# Which setting keeps the gap open?

Eight identical Majorana chains on a ring are to be turned from topological to trivial. Hold the quartic coupling $g$ fixed, lower the quadratic coupling $t$ from $3J$ to zero, switch to the other pairing pattern, and raise $t$ again. Both patterns have the same gap, mapped here from exact energies of the fully dimerized model; $J$ is its energy unit.

**Task:** from the contour shapes alone, identify the setting, A or B, that keeps the gap above $4J$ throughout.

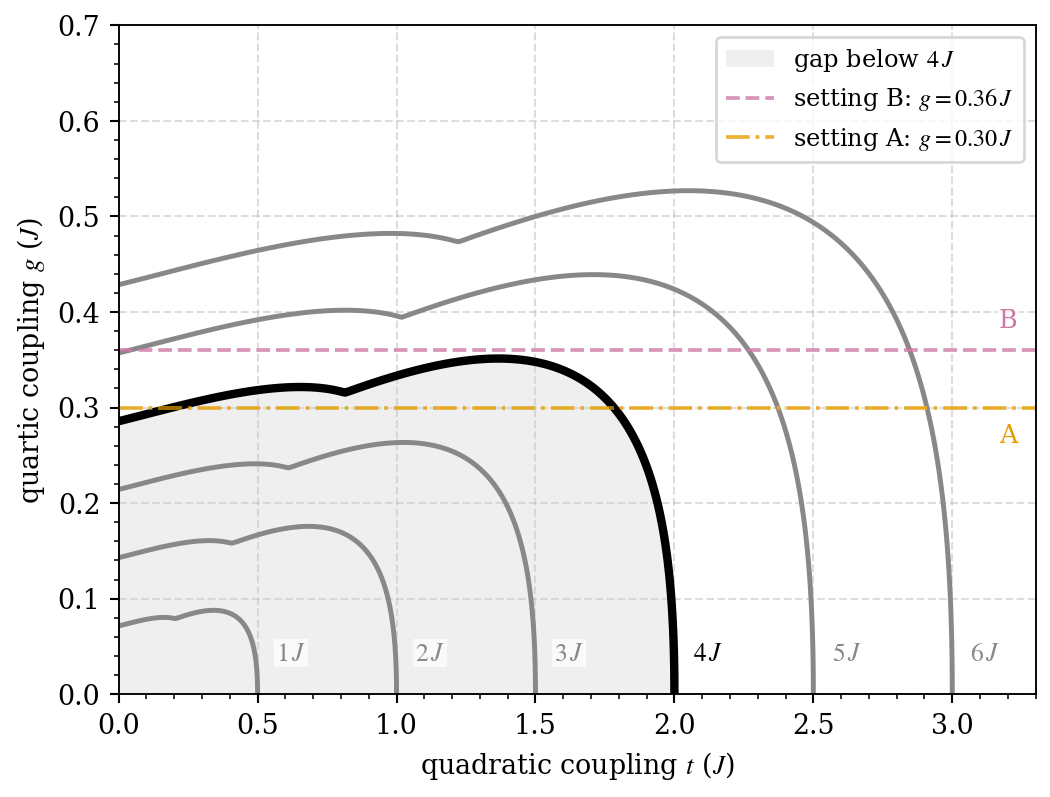

**Reasoning.** Follow each horizontal line from $t=3J$ to the left edge. A starts and finishes outside the grey region but crosses it in between, so checking only the endpoints would pass it. B clears the black curve's higher hump. **Choose B.**

Each coupling alone opens a gap, but the two favour different ground states, so their gaps do not simply add.

The contours also give a design rule. Scaling $t$ and $g$ together scales every energy, so all the contours are enlarged copies of one shape. The black summit lies near $g=0.35J$, so the smallest gap met during a sweep is

$$\Delta_{\min}\approx 4J\,\frac{g}{0.35J}.$$

This gives about $3.4J$ for A and $4.1J$ for B. A $6J$ floor needs $g\approx0.53J$; check it against the outermost summit.